Pattern effect and lateral thermal length: a two-site model

Result

Where the pattern on a lamp-heated wafer changes the ratio of absorptance to emissivity, the steady temperature varies with it. In radiative steady state a wide region departs from the mean temperature T by

δT/T = (1/4)(δa/a − δε/ε).  (1)

A pattern of wavenumber q is damped by the factor

D(q) = 1/(1 + q²L²), L = √(k d/(4εσT³)).  (2)

Here a is the absorptance for all incident radiation and ε the total emissivity, each summed over both faces. If both faces have the same emissivity e, then ε = 2e and L = √(k d/(8eσT³)). In a hot-wall furnace a = ε holds at every place, and the pattern effect vanishes. Two sites suffice to show all of this.

Premises and symbols

The wafer is a plate of thickness d and thermal conductivity k, with temperature uniform through its depth. Its faces are opaque, and its edges exchange no heat. Lamps send the same uniform irradiance Q onto each face. Black walls at temperature T_w surround the plate and add σT_w⁴ on each face, where σ is the Stefan–Boltzmann constant. Radiation that leaves the plate does not return.

The lamp absorptance α, summed over both faces, may differ from ε. For thermal radiation the faces are grey, so by Kirchhoff's law they absorb wall radiation with ε. The quantities k, α and ε do not depend on temperature. The pattern varies along x as α + δα cos qx and ε + δε cos qx, and results are of first order in δα and δε unless stated otherwise.

From the heat balance to the wide region

Per unit area of plate, the steady balance is

k d T″ + αQ + εσT_w⁴ − εσT⁴ = 0.  (3)

Without a pattern, T is uniform and αQ = εσ(T⁴ − T_w⁴). The lamp share of the absorbed power is therefore

s = αQ/(εσT⁴) = 1 − (T_w/T)⁴.  (4)

The absorptance for all incident radiation is the weighted mean a = (αQ + εσT_w⁴)/(Q + σT_w⁴). Its relative change is δa/a = s δα/α + (1 − s) δε/ε, which gives

δa/a − δε/ε = s(δα/α − δε/ε).  (5)

Let θ be the local departure from T. To first order, equation (3) becomes

k d θ″ − Gθ + S cos qx = 0,
G = 4εσT³,
S = εσT⁴(δa/a − δε/ε).  (6)

In a wide region q → 0, conduction drops out and θ = S/G at the crest. This is equation (1).

The two-site model

Take two sites: the crest of the pattern, where cos qx = 1, and the trough, where cos qx = −1. Since the source in (6) is a cosine, θ = u cos qx solves the equation. Conduction then supplies −k d q² u at the crest. The temperature difference from crest to trough is −2u, so this supply equals g times that difference, with

g = k d q²/2.  (7)

The two sites thus form a closed system:

crest: S − G u₁ + g(u₂ − u₁) = 0
trough: −S − G u₂ + g(u₁ − u₂) = 0  (8)

The matrix of this system has diagonal elements G + g and off-diagonal elements −g. It has two modes:

• Both sites move together: eigenvalue G. Conduction plays no part.
• The sites move oppositely: eigenvalue G + 2g. Conduction adds to the radiative loss.

The pattern drives the second mode alone. Adding the equations gives u₂ = −u₁, and subtracting them gives

u₁ = S/(G + 2g) = (S/G) · 1/(1 + 2g/G).  (9)

With 2g/G = k d q²/G = q²L², this is the wide-region value times D(q). With the coupling (7), the two sites therefore reproduce the linearised plate at crest and trough without further approximation.

Numbers for a model wafer

The mean temperature is held at T = 1300 K by adjusting Q, and the pattern has a period of 30 mm. The following parameters are assumed:

k = 30 W/(m K)
d = 0.75 mm
α = 1.3, δα = 0.06
ε = 1.35, δε = −0.03

They give G = 673 W/(m² K) and L = 5.78 mm. For this period q²L² = 1.47, so D = 0.405.

With walls at 300 K the lamps must supply Q = 168 kW/m² on each face. A wide region would then depart by 22.2 K, and the crest of the pattern departs by 8.98 K. The difference from crest to trough is twice the latter, 18.0 K.

The linear step can be checked by keeping the T⁴ terms in both site balances, with the same coupling g. Half the temperature difference between the sites is then 8.98 K.

The hot-wall limit

Keep the wafer at the same mean temperature and raise the walls towards it. L and D stay as they are, because they depend on T and not on T_w. The drive S falls in proportion to the lamp share s:

Walls at 300 K: s = 0.997, crest departure 8.98 K
Walls at 900 K: s = 0.770, crest departure 6.94 K
Walls at 1200 K: s = 0.274, crest departure 2.47 K
Walls at 1300 K: s = 0, crest departure 0

In the last line the lamps are off. All incident radiation comes from the walls, so a = ε at each site. A site that absorbs more also emits more, in the same proportion, and equation (1) gives zero.

This limit does not need a small pattern. Write the two balances with full T⁴ terms and any positive emissivities ε₁ and ε₂:

ε₁σ(T_w⁴ − T₁⁴) + g(T₂ − T₁) = 0
ε₂σ(T_w⁴ − T₂⁴) + g(T₁ − T₂) = 0  (10)

Suppose the hotter site were above T_w. It would lose heat by radiation and gain none by conduction, so its balance could not close. The colder site cannot be below T_w for the mirrored reason. Hence T₁ = T₂ = T_w. For a smooth pattern on the whole plate the same argument applies at the hottest and coldest points, where conduction cannot add heat to the first or remove it from the second.

The furnace thus removes the cause of the pattern effect, whereas lateral conduction reduces its amplitude.

How does the crest departure depend on the pattern period, and what do hotter walls change? The plot shows u₁ in steady state for walls at 300 K, 900 K and 1200 K, with the mean temperature held at 1300 K and the other parameters those of the model wafer; the vertical line marks the period of 30 mm. Each curve falls towards zero at short periods, where conduction evens out the pattern, and levels off towards its wide-region value at long ones, while hotter walls lower the departure by the same factor at every period.

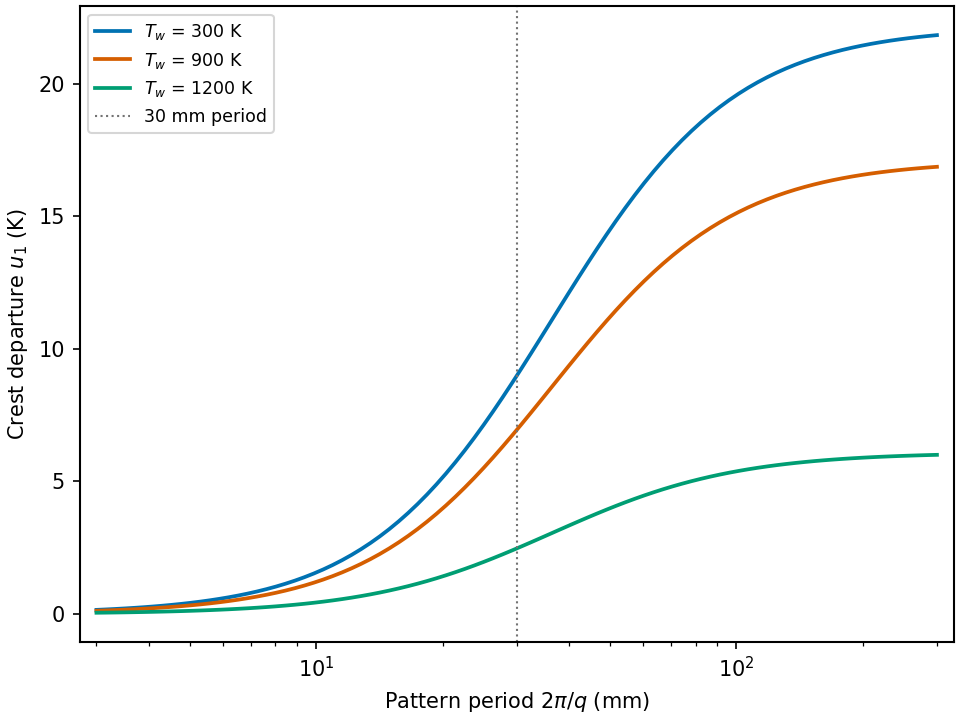

Comparison with the general statement

For an arbitrary pattern along x on a wide plate, let θ_w(x) be the value that equation (1) assigns to each place. The solution of the linear balance is a running average:

θ(x) = ∫ θ_w(x′) exp(−|x − x′|/L)/(2L) dx′, from −∞ to ∞.  (11)

L is therefore the distance over which the weight falls by a factor of e. Inserting θ_w = cos qx gives θ = D(q) cos qx, in agreement with the two sites.

A pattern of sharp stripes tests the formula on many modes at once. Let stripes of equal width w = π/q alternate between θ_w = +1 and θ_w = −1. The square wave contains the wavenumbers (2m + 1)q, and each is damped by its own factor (2). At the centre of a positive stripe the sum is

(4/π) Σ (−1)^m / {(2m + 1)[1 + (2m + 1)²q²L²]} = 1 − 1/cosh(w/(2L)), m = 0, 1, 2, …  (12)

The right-hand side also follows directly from the balance inside one stripe, with θ = 0 at its edges by symmetry. For the model wafer and stripes 15.0 mm wide it equals 0.491, against 0.405 for the cosine. The centre of the stripe keeps more of its wide-region departure than the crest of the cosine of the same period.

Short pulses

Start with the wafer in equilibrium with walls at 1300 K, and switch on weak lamps at time t = 0. Let ε be uniform, so that the pattern lies in α alone. Each site now stores heat, with heat capacity C = c_v d per unit area, where c_v is the heat capacity per volume. Define

κ = k/c_v, τ = C/G, so that L² = κτ.  (13)

The opposite mode of the two sites relaxes at the rate (G + 2g)/C = (1 + q²L²)/τ. A wide region relaxes at the rate 1/τ. The ratio of their departures at the same time is

D(q, t) = [1/(1 + q²L²)] · [1 − exp(−(1 + q²L²)t/τ)]/[1 − exp(−t/τ)].  (14)

For t → ∞ this returns D(q). For t/τ → 0 at fixed q²κt it becomes

D(q, t) → [1 − exp(−q²κt)]/(q²κt).  (15)

The length L has been replaced by √(κt), and the shape of the damping function has changed as well. For long periods (15) begins as 1 − q²κt/2, whereas the steady factor begins as 1 − q²L².

With an assumed c_v = 2.20 J/(cm³ K), the model wafer has τ = 2.45 s. A pulse of 0.2 s is shorter than τ and longer than the depth-diffusion time d²/κ = 0.0413 s. Its lateral length is √(κt) = 1.65 mm. Equation (14) gives a factor of 0.943 and the short-pulse form (15) gives 0.942, compared with 0.405 in steady state. The short pulse leaves less time for lateral equalisation, so more of the pattern's wide-region departure survives.

Two exercises

1. Which pattern period reduces the wide-region departure to 1/10 in steady state?
Answer: D = 1/10 requires qL = 3, so the period is 2πL/3 = 12.1 mm for the model wafer.

2. How hot must the walls be to limit the crest departure to 1 K at the original period of 30 mm?
Answer: The crest departure is s D (T/4)(δα/α − δε/ε). Setting it to the limit gives s = 0.111. From (4), T_w = T(1 − s)^(1/4) = 1262 K, which is 37.7 K below the wafer temperature.